\section*{Hydrodynamic equations for electrons from moments of the Boltzmann equation}

\subsection*{Premises and conventions}

Let $q>0$ be the elementary charge, so that an electron carries the charge $-q$. The electric field is $\mathbf E$, the band energy is $\varepsilon$, and repeated Cartesian indices are summed. The derivation rests on five premises.

\begin{enumerate}
\item The electrons occupy one parabolic, isotropic band with constant effective mass $m^*$:
\begin{equation}
\varepsilon(\mathbf k)=\frac{\hbar^2k^2}{2m^*},\qquad
\mathbf v(\mathbf k)=\frac1\hbar\nabla_{\mathbf k}\varepsilon=\frac{\hbar\mathbf k}{m^*}.
\label{band}
\end{equation}
The wave vector ranges over all of $\mathbf k$ space.

\item There is no magnetic field. The distribution function $f(\mathbf r,\mathbf k,t)$ obeys the semiclassical Boltzmann equation with $\hbar\dot{\mathbf k}=-q\mathbf E$ and collision term $C[f]$:
\begin{equation}
\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f-\frac{q}{\hbar}\mathbf E\cdot\nabla_{\mathbf k}f=C[f].
\label{bte}
\end{equation}
At large $k$ it falls off fast enough that all moments used below exist and all surface terms in $\mathbf k$ space vanish.

\item Collisions conserve the number of electrons in the band. They relax the momentum density $\mathbf p$ with a time $\tau_p$, and the energy density $W$ with a time $\tau_w$ towards the value $W_0$ of a nondegenerate gas at rest at the lattice temperature $T_L$. Both times are positive and may depend on the local state of the gas.

\item The pressure tensor, defined below, is isotropic.

\item The heat flux obeys Fourier's law with an electronic thermal conductivity $\kappa\ge0$.
\end{enumerate}

\subsection*{The general moment equation}

With two spin states, the density of states in $\mathbf k$ space is $2/(2\pi)^3=1/(4\pi^3)$ per unit volume. The electron density and the average of a function $\phi(\mathbf k)$ are therefore
\begin{equation}
n=\int\frac{d^3k}{4\pi^3}\,f,\qquad
\langle\phi\rangle=\frac1n\int\frac{d^3k}{4\pi^3}\,\phi f .
\label{avg}
\end{equation}
Multiply \eqref{bte} by $\phi(\mathbf k)$ and integrate. Since $\phi$ and $\mathbf v$ do not depend on $\mathbf r$ or $t$, the derivatives $\partial/\partial t$ and $\nabla$ can be taken outside the integrals. In the field term an integration by parts moves the gradient onto $\phi$:
\begin{equation}
-\frac q\hbar\mathbf E\cdot\int\frac{d^3k}{4\pi^3}\,\phi\nabla_{\mathbf k}f
=+\frac q\hbar\mathbf E\cdot\int\frac{d^3k}{4\pi^3}\,f\nabla_{\mathbf k}\phi .
\end{equation}
The surface term vanishes by premise 2. Hence
\begin{equation}
\frac{\partial}{\partial t}\bigl(n\langle\phi\rangle\bigr)
+\nabla\cdot\bigl(n\langle\mathbf v\phi\rangle\bigr)
+\frac{qn}{\hbar}\mathbf E\cdot\langle\nabla_{\mathbf k}\phi\rangle
=\int\frac{d^3k}{4\pi^3}\,\phi\,C[f].
\label{moment}
\end{equation}

\subsection*{Particle balance}

Define the drift velocity $\mathbf u=\langle\mathbf v\rangle$. For $\phi=1$ the gradient $\nabla_{\mathbf k}\phi$ is zero, and the collision integral is zero by number conservation. Equation \eqref{moment} becomes
\begin{equation}
\frac{\partial n}{\partial t}+\nabla\cdot(n\mathbf u)=0 .
\label{cont}
\end{equation}

\subsection*{Momentum balance}

For $\phi=\hbar k_i=m^*v_i$ the moment is the momentum density
\begin{equation}
\mathbf p=n\langle\hbar\mathbf k\rangle=m^*n\mathbf u .
\end{equation}
Because $\partial(\hbar k_i)/\partial k_j=\hbar\delta_{ij}$, the field term is $qnE_i$. By premise 3 the collision integral is $-p_i/\tau_p$. Thus
\begin{equation}
\frac{\partial p_i}{\partial t}+\partial_j\bigl(m^*n\langle v_iv_j\rangle\bigr)+qnE_i=-\frac{p_i}{\tau_p}.
\label{mom1}
\end{equation}
To evaluate the flux, split the velocity into drift and random parts, $\mathbf v=\mathbf u+\mathbf c$. By the definition of $\mathbf u$, $\langle\mathbf c\rangle=0$, so the terms linear in $\mathbf c$ drop out:
\begin{equation}
m^*n\langle v_iv_j\rangle=m^*nu_iu_j+P_{ij},\qquad P_{ij}=m^*n\langle c_ic_j\rangle .
\label{pressure}
\end{equation}
The electron temperature $T$ is defined by the random kinetic energy,
\begin{equation}
\tfrac32k_BT=\tfrac12m^*\langle c^2\rangle .
\label{temp}
\end{equation}
The trace of the pressure tensor is then $P_{ii}=m^*n\langle c^2\rangle=3nk_BT$. An isotropic tensor has three equal diagonal elements and no off-diagonal ones, so premise 4 gives
\begin{equation}
P_{ij}=nk_BT\,\delta_{ij}.
\label{iso}
\end{equation}
With $[\nabla\cdot(\mathbf u\mathbf p)]_i=\partial_j(u_jp_i)$, equation \eqref{mom1} reads
\begin{equation}
\frac{\partial\mathbf p}{\partial t}+\nabla\cdot(\mathbf u\mathbf p)+\nabla(nk_BT)=-qn\mathbf E-\frac{\mathbf p}{\tau_p}.
\label{mom}
\end{equation}

\subsection*{Energy balance}

For $\phi=\varepsilon=\tfrac12m^*v^2$ the moment is the energy density. Inserting $\mathbf v=\mathbf u+\mathbf c$ and \eqref{temp} gives
\begin{equation}
W=n\langle\varepsilon\rangle=\tfrac32nk_BT+\tfrac12m^*nu^2 .
\label{W}
\end{equation}
At rest and at the lattice temperature this becomes $W_0=\tfrac32nk_BT_L$. Since $\nabla_{\mathbf k}\varepsilon=\hbar\mathbf v$, the field term in \eqref{moment} is $qn\mathbf u\cdot\mathbf E$, and the collision integral is $-(W-W_0)/\tau_w$ by premise 3.

The energy flux is
\begin{align}
S_i&=\tfrac12m^*n\langle v_iv^2\rangle
=\tfrac12m^*n\bigl\langle(u_i+c_i)(u^2+2u_jc_j+c^2)\bigr\rangle\nonumber\\
&=\tfrac12m^*n\bigl(u_iu^2+u_i\langle c^2\rangle+2u_j\langle c_ic_j\rangle+\langle c_ic^2\rangle\bigr)\nonumber\\
&=u_iW+P_{ij}u_j+Q_i ,\qquad Q_i=\tfrac12m^*n\langle c_ic^2\rangle .
\label{flux}
\end{align}
The three terms are the energy carried along by the drift, the work done by the pressure, and the heat flux. With \eqref{iso} the second term is $nk_BT\,u_i$.

The heat flux is a third-order moment of $\mathbf c$, which the variables $n$, $\mathbf u$ and $T$ do not determine. Premise 5 supplies it:
\begin{equation}
\mathbf Q=-\kappa\nabla T .
\end{equation}
The energy balance is therefore
\begin{equation}
\frac{\partial W}{\partial t}+\nabla\cdot\bigl[\mathbf u(W+nk_BT)-\kappa\nabla T\bigr]
=-qn\mathbf u\cdot\mathbf E-\frac{W-W_0}{\tau_w}.
\label{energy}
\end{equation}

Equations \eqref{cont}, \eqref{mom} and \eqref{energy} are the Blotekjaer hydrodynamic equations. For given $\mathbf E$, $\tau_p$, $\tau_w$ and $\kappa$ they are five scalar equations for the five unknowns $n$, $\mathbf u$ and $T$.

\subsection*{Equation for the temperature}

The kinetic energy of the drift can be removed from \eqref{energy}. Write $D_t=\partial/\partial t+\mathbf u\cdot\nabla$. By the continuity equation,
\begin{equation}
\frac{\partial\mathbf p}{\partial t}+\nabla\cdot(\mathbf u\mathbf p)
=m^*nD_t\mathbf u+m^*\mathbf u\left[\frac{\partial n}{\partial t}+\nabla\cdot(n\mathbf u)\right]
=m^*nD_t\mathbf u .
\end{equation}
In the same way the drift energy density $K=\tfrac12m^*nu^2$ satisfies $\partial K/\partial t+\nabla\cdot(\mathbf uK)=m^*n\mathbf u\cdot D_t\mathbf u$. The scalar product of \eqref{mom} with $\mathbf u$ then gives
\begin{equation}
\frac{\partial K}{\partial t}+\nabla\cdot(\mathbf uK)
=-\mathbf u\cdot\nabla(nk_BT)-qn\mathbf u\cdot\mathbf E-\frac{m^*nu^2}{\tau_p}.
\label{kin}
\end{equation}
Subtract \eqref{kin} from \eqref{energy}. The work of the field cancels. The pressure terms combine to
\begin{equation}
\nabla\cdot(\mathbf unk_BT)-\mathbf u\cdot\nabla(nk_BT)=nk_BT\,\nabla\cdot\mathbf u ,
\end{equation}
and continuity turns the thermal energy terms into $\tfrac32nk_BD_tT$. With $W-W_0=\tfrac32nk_B(T-T_L)+\tfrac12m^*nu^2$ the result is
\begin{align}
&\tfrac32nk_BD_tT+nk_BT\,\nabla\cdot\mathbf u-\nabla\cdot(\kappa\nabla T)\nonumber\\
&\quad=m^*nu^2\left(\frac1{\tau_p}-\frac1{2\tau_w}\right)-\frac{3nk_B(T-T_L)}{2\tau_w}.
\label{heat}
\end{align}
Momentum relaxation turns drift energy into random energy, which accounts for the term with $1/\tau_p$. The term with $1/(2\tau_w)$ is the part of the energy loss in \eqref{energy} that belongs to the drift energy.

\subsection*{Numerical illustration: a silicon n$^+$nn$^+$ diode}

\paragraph{Model.} The n channel occupies $0\le x\le L$ with $L=$ 400 nm, the source lies at $x<0$ and the drain at $x>L$. The lattice temperature is 300 K. In a stationary one-dimensional state the electrons drift towards the drain with $u=$ 1.5 × 10⁷ cm/s. The model has an assumed effective mass of 0.26 free-electron masses and assumed constant relaxation times $\tau_p=$ 0.1 ps and $\tau_w=$ 0.3 ps.

The channel doping is graded so that the electron density has the uniform, assumed value $n_0=$ 10¹⁷ cm$^{-3}$; the required grading is computed below. By \eqref{cont}, $u$ is then uniform as well. The conductivity is taken as constant, $\kappa=r\,n_0k_B^2T_L\tau_p/m^*$, with an assumed factor $r=$ 2.5. The n$^+$ regions enter through two assumed end conditions: electrons enter at the lattice temperature, $T(0)=T_L$, and no heat is conducted across the drain end, $T'(L)=0$.

\paragraph{Temperature profile.} With uniform $n$ and $u$, dividing \eqref{heat} by $\tfrac32n_0k_B$ gives
\begin{equation}
uT'-DT''=\frac{T_L+\Delta-T}{\tau_w},
\label{ode}
\end{equation}
with
\begin{equation}
D=\frac{2\kappa}{3n_0k_B},\qquad
\Delta=\frac{m^*u^2}{3k_B}\left(\frac{2\tau_w}{\tau_p}-1\right).
\label{Delta}
\end{equation}
The constant solution $T=T_L+\Delta$ is the temperature of a homogeneous gas with the same drift velocity. Deviations from it of the form $e^{\lambda x}$ require $D\lambda^2-u\lambda-1/\tau_w=0$, so that
\begin{equation}
\lambda_\pm=\frac{u\pm\sqrt{u^2+4D/\tau_w}}{2D},\qquad \lambda_+>0>\lambda_- .
\label{roots}
\end{equation}
Write $T=T_L+\Delta+Ae^{\lambda_+x}+Be^{\lambda_-x}$. The end conditions are $A+B=-\Delta$ and $A\lambda_+e^{\lambda_+L}+B\lambda_-e^{\lambda_-L}=0$. Solving these two linear equations gives
\begin{equation}
T(x)=T_L+\Delta\left[1-
\frac{\lambda_+e^{\lambda_+L+\lambda_-x}-\lambda_-e^{\lambda_-L+\lambda_+x}}
{\lambda_+e^{\lambda_+L}-\lambda_-e^{\lambda_-L}}\right].
\label{profile}
\end{equation}
Here $2\tau_w>\tau_p$, hence $\Delta>0$. Two derivatives of \eqref{profile} show that $T''<0$ throughout the channel. Together with $T'(L)=0$ this means that $T$ rises steadily from source to drain.

The numbers are $\Delta=$ 643 K and a heating length $1/|\lambda_-|=$ 59.7 nm, which is shorter than the channel. The electron temperature is 823 K at $x=L/4$ and 942 K at the drain end.

The electron temperature climbs steeply near the source and then levels off close to the homogeneous value $T_L+\Delta$, with most of the rise completed within a few heating lengths. The plot shows the profile \eqref{profile} along the channel for $L=$ 400 nm, $T_L=$ 300 K, $u=$ 1.5 × 10⁷ cm/s, $m^*/m_e=$ 0.26, $\tau_p=$ 0.1 ps, $\tau_w=$ 0.3 ps and $r=$ 2.5, where $m_e$ is the free-electron mass.

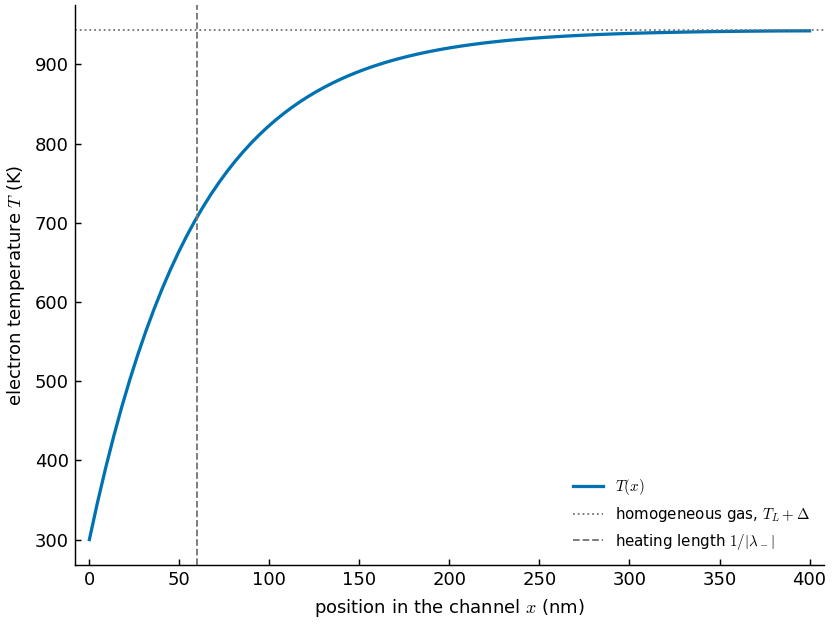

\paragraph{Field and voltage.} In \eqref{mom} the convective term vanishes because $n$ and $u$ are uniform. Hence
\begin{equation}
-E_x=\frac{m^*u}{q\tau_p}+\frac{k_B}{q}T' ,
\end{equation}
and integration over the channel gives the potential of the drain end relative to the source end,
\begin{equation}
V=\frac{m^*uL}{q\tau_p}+\frac{k_B}{q}\bigl[T(L)-T_L\bigr].
\label{voltage}
\end{equation}
This is 0.942 V, of which the temperature term contributes 55.4 mV.

\paragraph{Required doping.} Let the channel contain no mobile charge other than the electrons, and let $N_D$ be the density of singly ionised donors. Gauss's law, $\epsilon_r\epsilon_0E_x'=q(N_D-n_0)$, then requires
\begin{equation}
N_D(x)=n_0-\frac{\epsilon_r\epsilon_0k_B}{q^2}T''(x).
\end{equation}
Since $T''<0$, the donor density exceeds $n_0$ everywhere in the channel. With the compiled static dielectric constant of silicon, $\epsilon_r=$ 11.7 at 300 K (Ioffe Institute), the excess is 1.01 × 10¹⁶ cm$^{-3}$ at the source end and 6.25 × 10¹³ cm$^{-3}$ at the drain end.

\paragraph{Energy budget.} Integrate the stationary form of \eqref{energy} over the channel and divide by the particle flux $n_0u$. The drift energy is the same at both ends and cancels from the difference of the fluxes, leaving
\begin{align}
qV={}&\frac1{u\tau_w}\int_0^L\left[\tfrac32k_B(T-T_L)+\tfrac12m^*u^2\right]dx\nonumber\\
&+\tfrac52k_B\bigl[T(L)-T_L\bigr]+\frac{\kappa T'(0)}{n_0u}.
\label{budget}
\end{align}
Per electron crossing the channel, the field supplies 942 meV. Of this, 777 meV goes to the lattice within the channel, 138 meV is the increase in enthalpy carried into the drain, and 27.1 meV is conducted back into the source. In this model the lattice in the channel thus receives the largest share of the supplied energy.